Dear colleague,

The mean threshold step per trapped charge, extracted from the spread of an array, is biased by readout noise, and the noise has to be subtracted twice. Below I first subtract it once, which gives a wrong answer, and then follow the error back to its line. The case is yours: large-area transistors with steps below a millivolt.

## Premises and notation

Every device of the array is read once fresh and once after stress. I count threshold shifts as positive in the direction in which stress moves the threshold. The premises are these.

1. The number $N$ of traps charged between the two readings is Poisson distributed over the devices, with mean $n$.
2. Each charged trap shifts the threshold by a random step. The steps are exponentially distributed with mean $h$, independent of each other and of $N$. The value of $h$ is the same at every stress level.
3. Each reading carries an additive error of mean zero and variance $v$. The errors of the two readings are independent of each other and of the device.

The true shift of a device is $X$, the sum of its $N$ steps, and its mean over the array is $m=nh$. The observed shift is $D$, the stressed reading minus the fresh one, and its variance is $S$. Until the section on array size, $m$ and $S$ are the values for the whole population of devices, free of sampling scatter.

To have a case whose true answer is known, I use a model array with an assumed mean step $h$ = 0.1 mV and an assumed rms error of 0.4 mV per reading, so that $v$ = 0.160 mV$^2$. Three stress levels give mean shifts of 2, 4 and 8 mV. The model then yields these observed variances:

| Mean shift $m$ (mV) | Observed variance $S$ (mV$^2$) |
|---|---|
| 2 | 0.720 |
| 4 | 1.12 |
| 8 | 1.92 |

The task is to recover $h$ from this table and from $v$, as if the step were unknown.

## The attempt, which is wrong

**The following argument contains an error, and its answer is wrong.**

> For a Poisson number of exponential steps, the true shift has variance $2hm$. Repeated readings of one unchanged device scatter with variance $v$, so $v$ is the noise of the measurement. The noise is independent of the traps, and variances of independent contributions add:
>
> $$S = 2hm + v. \tag{W1}$$
>
> Solving for the step gives
>
> $$h_{\mathrm{w}} = \frac{S-v}{2m}. \tag{W2}$$
>
> At the lowest stress level this is $h_{\mathrm{w}}$ = 0.140 mV. **(Wrong answer.)**

The assumed step was 0.1 mV. With real data you would not have that number to compare with, so the error has to be caught from the readings themselves.

## The symptom

Apply (W2) to all three rows. The results are 0.140, 0.120 and 0.110 mV. The extracted step falls as the stress rises, although premise 2 gives it one value at every level.

A second estimate from the same table makes the conflict sharper. Take the difference of the first and last rows. Any noise term that is common to both rows cancels, whatever its size, and what remains is

$$\frac{S_3-S_1}{2(m_3-m_1)},$$

which equals 0.100 mV. This lies below all three values from (W2). If (W1) were true, the ratio and the difference would agree.

The table also tells you how much noise it contains. A straight line through the first and last points of $S$ against $m$ meets the axis $m=0$ at

$$S(0)=\frac{m_3S_1-m_1S_3}{m_3-m_1},$$

which is 0.320 mV$^2$. According to (W1) the intercept should be $v$, or 0.160 mV$^2$. The intercept found is twice as large.

You can make the same test without any stress. Read the fresh array twice and subtract. No trap has charged in between, so $X=0$ in every device, and the difference consists of two reading errors. Its variance is $2v$. The attempt takes away $v$ and assigns the remaining $v$ to trap steps that do not exist.

## The faulty line

The faulty line is (W1). The rule that independent variances add is sound, and so is the value of $v$. The mistake lies in the count of contributions: $v$ belongs to one reading, whereas $D$ is made from two. The minus sign between the readings does not remove the fresh error, because the variance of $-e_0$ equals that of $e_0$.

It helps to see which experiment (W1) would describe. Let the two errors have equal variance $v$ and covariance $c$. The variance of their difference is then

$$\mathrm{Var}(e_1-e_0)=2v-2c,$$

and this equals $v$ if $c=v/2$. Such a correlation contradicts premise 3. One way to reach $v$ with independent errors is a fresh reading without noise. Equation (W1) would hold if the fresh threshold were exactly known.

## The mended derivation

**The variance of the true shift.** An exponential step with mean $h$ has variance $h^2$. For a fixed number $N$ of charged traps, the shift therefore has mean $Nh$ and variance $Nh^2$. The law of total variance combines the scatter at fixed $N$ with the scatter of $N$ itself:

$$\mathrm{Var}(X)=\mathrm{E}[N]\,h^2+h^2\,\mathrm{Var}(N).$$

Both the mean and the variance of a Poisson number are $n$. Hence

$$\mathrm{Var}(X)=2nh^2=2hm. \tag{1}$$

**The observed shift.** Let $V_0$ be the true fresh threshold of a device. The fresh reading is $V_0+e_0$, and the stressed reading is $V_0+X+e_1$. Their difference is

$$D=X+e_1-e_0. \tag{2}$$

The fresh threshold $V_0$ has dropped out, and with it the device-to-device spread that existed before stress. The fresh reading error $e_0$ has stayed.

**Mean and variance.** The errors have mean zero, so the mean of $D$ is $m$. The three terms in (2) are independent, so their variances add:

$$S=2hm+v+v=2hm+2v. \tag{3}$$

**The bias without any correction.** If you ignore the noise and divide $S$ by $2m$, you obtain an apparent step

$$h_{\mathrm{app}}=\frac{S}{2m}=h+\frac{v}{m}. \tag{4}$$

It exceeds the true step by $v/m$.

**The mended estimate.** Solving (3) for the step gives

$$h=\frac{S-2v}{2m}. \tag{5}$$

The three rows of the table now give 0.100, 0.100 and 0.100 mV. The trend with stress has gone, and the value agrees with the one from the difference of rows.

**The error of the attempt.** Inserting (3) into (W2) gives

$$h_{\mathrm{w}}=h+\frac{v}{2m}. \tag{6}$$

The single subtraction removes half of the bias in (4) and leaves the other half. The remainder falls as $1/m$, which is the trend that gave the attempt away.

The mean shift $m$ is varied in the figure, which shows the steps from (4), (W2) and (5) for the model array, with the true step held at 0.1 mV and the rms reading error at 0.4 mV. The curve of the attempt lies midway between the uncorrected and the mended one at every $m$. Both biased curves fall towards the true step as $m$ grows, while the mended estimate stays level.

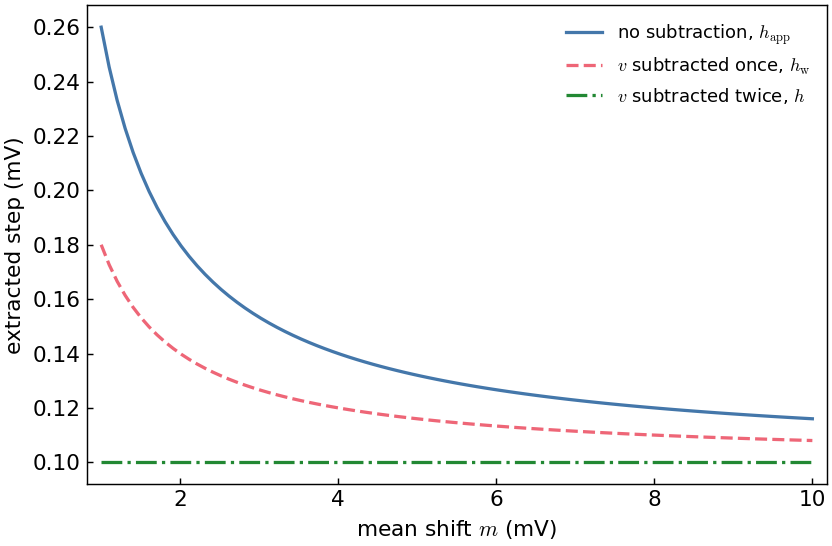

## The size of the error in your setting

The table collects the apparent step without correction, the step from the attempt, and the relative error of the attempt, $v/(2hm)$.

| $m$ (mV) | $h_{\mathrm{app}}$ (mV) | $h_{\mathrm{w}}$ (mV) | Error of $h_{\mathrm{w}}$ (%) |
|---|---|---|---|
| 2 | 0.180 | 0.140 | 40 |
| 4 | 0.140 | 0.120 | 20 |
| 8 | 0.120 | 0.110 | 10 |

These percentages belong to the model array. For your own array, insert your $v$, $m$ and corrected $h$ into $v/(2hm)$.

The number of charged traps suffers in the opposite direction. It is obtained as $m/h$, so a step that is too large makes the traps too few. At the lowest stress level the model has $n$ = 20 charged traps per device on average, and the attempt reports 14.3.

**Why a large area makes it worse.** Add two premises for devices of different gate area $A$. The mean step is proportional to $1/A$, and the mean number of charged traps is proportional to $A$. The mean shift $m=nh$ is then independent of area. For the same reading error $v$, the relative error obeys

$$\frac{h_{\mathrm{w}}-h}{h}=\frac{v}{2hm}\propto A.$$

Consider a transistor whose area is smaller by an assumed factor of 50. Its mean step is 5 mV. At the lowest stress level, the same slip then causes an error of 0.800 %, compared with 40 % in the large transistor.

The danger lies in carrying the result from large devices to small ones. Scaling multiplies the step and its error by the same factor. The attempt would predict a step of 7 mV for the small transistor, where the model has 5 mV. The relative error of the large device has moved unchanged into a device whose own readings would have given a far smaller one.

**What it does to a projection.** Suppose you use the extracted step to predict the true spread of the large transistors at a later mean shift $m_{\mathrm L}$, with premises 1 and 2 still in force. By (1), the standard deviation is $\sqrt{2hm_{\mathrm L}}$. For an assumed $m_{\mathrm L}$ of 50 mV this is 3.16 mV. With the step that the attempt found at the lowest stress level, the prediction becomes 3.74 mV. The projected spread is too wide by the factor $\sqrt{1+v/(2hm)}$, where $m$ is the mean shift at which the step was extracted.

## Will a larger array help?

A larger array reduces the sampling scatter, but the bias $v/(2m)$ in (6) contains no array size. To compare the two, I now let the array have $K$ independent devices and replace $m$ and $S$ in (5) by the sample mean $\bar D$ and the unbiased sample variance $s^2$. I take $v$ as known and add the premise that the reading errors are Gaussian.

The cumulants of $D$ follow from the logarithm of its moment generating function. For $t<1/h$ an exponential step has the generating function $1/(1-ht)$. The Poisson sum and the two Gaussian errors then give

$$\ln \mathrm{E}\!\left[e^{tD}\right]=n\left(\frac{1}{1-ht}-1\right)+vt^2.$$

The second derivative at $t=0$ is $2nh^2+2v$, which confirms (3) by a separate route. The third and fourth derivatives are

$$\kappa_3=6h^2m,\qquad \kappa_4=24h^3m.$$

For independent samples, to leading order in $1/K$,

$$\mathrm{Var}(s^2)=\frac{\kappa_4+2S^2}{K},\qquad \mathrm{Cov}(s^2,\bar D)=\frac{\kappa_3}{K},\qquad \mathrm{Var}(\bar D)=\frac{S}{K}.$$

A small change of the estimate (5) is $\delta s^2/(2m)-h\,\delta\bar D/m$. Its variance is

$$\frac{1}{K}\left[\frac{\kappa_4+2S^2}{4m^2}-\frac{h\kappa_3}{m^2}+\frac{h^2S}{m^2}\right].$$

The terms with $\kappa_3$ and $\kappa_4$ are $-6h^3/m$ and $+6h^3/m$, and they cancel. The standard error of the mended estimate is therefore

$$\sigma_h=\frac{1}{m}\sqrt{\frac{S^2/2+h^2S}{K}}. \tag{7}$$

Setting $\sigma_h$ equal to the bias $v/(2m)$ defines an array size

$$K_*=\frac{2S^2+4h^2S}{v^2}. \tag{8}$$

In the model, $K_*$ is 41.6 at the lowest stress level and 291 at the highest. Beyond $K_*$ devices, the bias left by the slip exceeds one standard error of the mended estimate. Adding devices then narrows the error bar around a wrong value.

## What to do with your readings

**Measure the noise as a difference.** Read the fresh array twice and call the variance of the difference $S_{\mathrm{null}}$. Under premise 3 it equals $2v$, and (5) becomes

$$h=\frac{S-S_{\mathrm{null}}}{2m}.$$

The noise is now measured in the same form in which it enters the shift, and the noise term $S_{\mathrm{null}}$ is subtracted without a factor of two.

**Average both readings.** Suppose you average $a$ fresh readings and $b$ stressed readings of each device, with independent errors and with the device unchanged within each group. The noise term in (3) becomes $v(1/a+1/b)$. If you average the fresh side alone, this term tends to $v/b$ and cannot fall below it. For a fixed total $a+b$, the identity

$$\frac1a+\frac1b=\frac{4}{a+b}+\frac{(a-b)^2}{ab(a+b)}$$

shows that the noise term is smallest at $a=b$. An even total is therefore best divided equally between the fresh and the stressed state. The noise that remains is subtracted in full:

$$h=\frac{S-v(1/a+1/b)}{2m}.$$

For $a=b=1$ this is (5). For $b=1$ and $a\to\infty$ it turns into (W2), the formula of the attempt, which thus belongs to an experiment with a noiseless fresh reading.